# Is the determinant collinear? A three-site model of H₃ opened from equilateral to linear

**Lecturer.** Here is the problem. Three hydrogen sites form a triangle. The bonds 1–2 and 2–3 both have length $R=$ 1.0 Å, and the angle $\theta$ at site 2 opens from 60° to 180°. Each site carries one orbital, the three orbitals are orthonormal, and each holds one electron. The spins are coupled by the model Hamiltonian

$$H=J\,(\mathbf S_1\cdot\mathbf S_2+\mathbf S_2\cdot\mathbf S_3)+J'\,\mathbf S_1\cdot\mathbf S_3,\qquad J'=J\,e^{-(R_{13}-R)/\lambda}.$$

The coupling $J=$ 6.5 eV and the decay length $\lambda=$ 0.8 Å are assumed parameters. Spin operators are in units of $\hbar$. Among determinants with one electron per site, take the one of lowest energy.

1. At $\theta=$ 60°, 80°, 120° and 180°, decide whether it is an eigenfunction of $\mathbf n\cdot\mathbf S$ for some unit vector $\mathbf n$, where $\mathbf S$ is the total spin.
2. Find the angle at which the answer changes.
3. At 80°, find the energy cost of forcing the spins to be collinear.

## The test

**Student.** Why not look at $\langle\mathbf S\rangle$? It gives a direction.

**Lecturer.** Three unit spins at 120° to each other in a plane give $\langle\mathbf S\rangle=0$, and so does a closed-shell singlet. The mean cannot tell them apart. Use the covariance

$$A_{kl}=\mathrm{Re}\langle S_kS_l\rangle-\langle S_k\rangle\langle S_l\rangle .$$

For a unit vector, $\mathbf n^TA\,\mathbf n$ is the variance of $\mathbf n\cdot\mathbf S$. It vanishes if and only if the state is an eigenfunction of $\mathbf n\cdot\mathbf S$. Since $A$ is positive semidefinite, that is the same as $A\mathbf n=0$.

**Student.** That needs a two-electron expectation value.

**Lecturer.** For a determinant the one-particle density matrix $P$ suffices. Let $P$ project on the occupied spin orbitals, and write

$$P=\tfrac12\Big(D\otimes 1+\sum_k M_k\otimes\sigma_k\Big),\qquad M_k=\mathrm{tr}_{\rm spin}(P\sigma_k).$$

$D$ and $M_k$ are Hermitian matrices in an orthonormal spatial basis. Acting on the determinant, $S_l$ returns $\langle S_l\rangle$ times the determinant plus single excitations $i\to a$ with amplitudes $(s_l)_{ai}$, where $s_l=\sigma_l/2$. The overlap of two such results gives

$$A_{kl}=\mathrm{Re}\,\mathrm{Tr}[P s_k(1-P)s_l]=\tfrac14N\delta_{kl}-\mathrm{Re}\,\mathrm{Tr}[Ps_kPs_l],$$

with $N$ the number of electrons. Now define $T_{kl}=\mathrm{Tr}(M_kM_l)$, which is real and symmetric. In the last trace, the terms with one $D$ and one $M$ cancel in pairs. The others follow from

$$\tfrac12\mathrm{tr}(\sigma_m\sigma_k\sigma_n\sigma_l)=\delta_{mk}\delta_{nl}-\delta_{mn}\delta_{kl}+\delta_{ml}\delta_{kn},$$

so that

$$\mathrm{Tr}[Ps_kPs_l]=\tfrac18\big[\delta_{kl}(\mathrm{Tr}D^2-\mathrm{Tr}\,T)+2T_{kl}\big].$$

**Student.** There is still a $D$ in it.

**Lecturer.** Idempotency removes it. From $\mathrm{Tr}P^2=N$ we get $\mathrm{Tr}D^2+\mathrm{Tr}\,T=2N$. Substituting,

$$\boxed{A_{kl}=\tfrac14\left(\delta_{kl}\,\mathrm{Tr}\,T-T_{kl}\right)}$$

**Student.** And how does this become a statement about rank?

**Lecturer.** Complete $\mathbf n$ with $\mathbf e,\mathbf f$ to an orthonormal triad. Then

$$\mathbf n^TA\,\mathbf n=\tfrac14(\mathbf e^TT\mathbf e+\mathbf f^TT\mathbf f).$$

For any real $\mathbf x$, $\mathbf x^TT\mathbf x=\mathrm{Tr}[(\sum_kx_kM_k)^2]\ge0$. The variance therefore vanishes if and only if $T\mathbf e=T\mathbf f=0$, which means $T=\tau\,\mathbf n\mathbf n^T$ with $\tau=\mathrm{Tr}\,T$. If the $M_k$ are not all zero, $\tau>0$ and $T$ has rank one, with $\mathbf n$ along its range. If all $M_k$ vanish, $A=0$ and every $\mathbf n$ works.

## The lowest determinant

**Student.** Now the spins. Do I have to search over three directions?

**Lecturer.** One length is enough. Let the spin on site $i$ point along the unit vector $\mathbf u_i$. With one electron per site, $\langle\mathbf S_i\cdot\mathbf S_j\rangle=\tfrac14\mathbf u_i\cdot\mathbf u_j$ for $i\ne j$. Set $\mathbf v=\mathbf u_1+\mathbf u_3$, $v=|\mathbf v|$ and $r=J'/J$. Since $J>0$, the best $\mathbf u_2$ is antiparallel to $\mathbf v$, and $\mathbf u_1\cdot\mathbf u_3=v^2/2-1$. Hence

$$E(v)=\frac J4\left[-v+r\left(\frac{v^2}{2}-1\right)\right],\qquad 0\le v\le2 .$$

This is a convex parabola with its vertex at $v=1/r$, so the minimum lies at $v=\min(2,1/r)$.

**Student.** You assumed a planar arrangement.

**Lecturer.** It came out of the minimisation: $\mathbf u_2$ lies along $-\mathbf v$, in the plane of $\mathbf u_1$ and $\mathbf u_3$. Put $z$ along $\mathbf v$ and $x$ in that plane, with $c=v/2$:

$$\mathbf u_{1,3}=(\pm\sqrt{1-c^2},\,0,\,c),\qquad \mathbf u_2=(0,0,-1).$$

In the site basis $M_k$ is diagonal with entries $(\mathbf u_i)_k$, so $T=\sum_i\mathbf u_i\mathbf u_i^T$ and

$$T=\mathrm{diag}(2-2c^2,\;0,\;1+2c^2),\qquad A=\tfrac14\,\mathrm{diag}(1+2c^2,\;3,\;2-2c^2).$$

**Student.** $T$ has a zero eigenvalue along $y$. Does that make $S_y$ sharp?

**Lecturer.** No, $A_{yy}=\tfrac34$ is the largest variance. One zero eigenvalue of $T$ says that the spins are coplanar; collinear spins need two. Here $r\le1$ gives $v\ge1$ and $c^2\ge\tfrac14$, so the smallest eigenvalue of $A$ is

$$a=A_{zz}=\frac12\left(1-\frac{v^2}{4}\right).$$

It is zero if and only if $v=2$, that is, $r\le\tfrac12$.

## The numbers

**Student.** The distance is $R_{13}=2R\sin(\theta/2)$. At 80° that is 1.29 Å, so $r=$ 0.700 and $J'=$ 4.55 eV. Then $v=$ 1.43 and $a=$ 0.245.

**Lecturer.** The variance of the angular momentum itself is then 0.245 $\hbar^2$. The four geometries give:

| $\theta$ (°) | $R_{13}$ (Å) | $r$ | $v$ | $a$ | Rank of $T$ | Eigenfunction of some $\mathbf n\cdot\mathbf S$? |
|---|---|---|---|---|---|---|
| 60 | 1 | 1 | 1 | 0.375 | 2 | no |
| 80 | 1.29 | 0.700 | 1.43 | 0.245 | 2 | no |
| 120 | 1.73 | 0.400 | 2 | 0 | 1 | yes |
| 180 | 2 | 0.287 | 2 | 0 | 1 | yes |

**Student.** So the molecule must be linear before the spins are?

**Lecturer.** The row at 120° says otherwise. The change comes at $r=\tfrac12$, where $R_{13}=R+\lambda\ln2=$ 1.55 Å. Hence

$$\theta_c=2\arcsin\left[\frac12\left(1+\frac{\lambda\ln2}{R}\right)\right],$$

which is 102.0°. From there to the linear geometry, sites 1 and 3 have parallel spins and site 2 the opposite one. The determinant is an eigenfunction of $\mathbf n\cdot\mathbf S$ with eigenvalue $\tfrac12$ for $\mathbf n$ along $\mathbf u_1$.

How does the smallest spin variance reach zero as the molecule opens? The plot shows $a$ for the lowest determinant against $\theta$, with $R=$ 1.0 Å and $\lambda=$ 0.8 Å held fixed. It falls steadily from 0.375 at 60°, meets zero with a kink at $\theta_c$, and stays there up to the linear geometry.

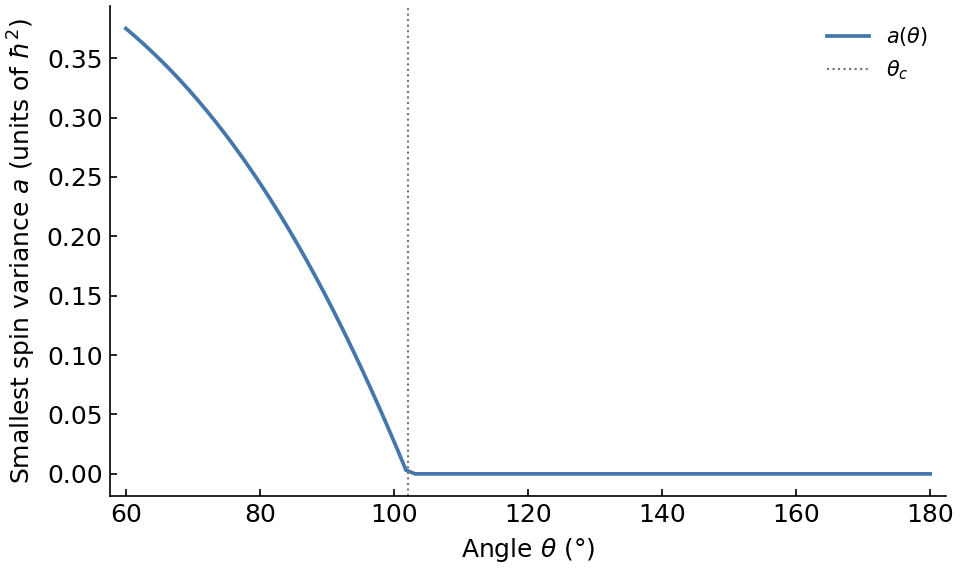

**Student.** And the cost of forcing that arrangement at 80°?

**Lecturer.** The lowest collinear choice there is $v=2$, because $E$ depends on $v$ alone after $\mathbf u_2$ is optimised, and collinear $\mathbf u_1,\mathbf u_3$ allow $v=0$ or $v=2$. For $r\ge\tfrac12$, $E(0)-E(2)=\tfrac J2(1-r)\ge0$. Subtracting the minimum gives

$$\Delta E=E(2)-E(1/r)=\frac{J}{4}\,\frac{(2r-1)^2}{2r},$$

which is 0.185 eV.

**Student.** Then the answers are: noncollinear at 60° and 80°, collinear at 120° and 180°, a change at 102.0°, and a cost of 0.185 eV at 80°.

**Lecturer.** Yes, for this model with its assumed $J$ and $\lambda$. The covariance formula itself used one premise about the state: that it is a single normalised determinant.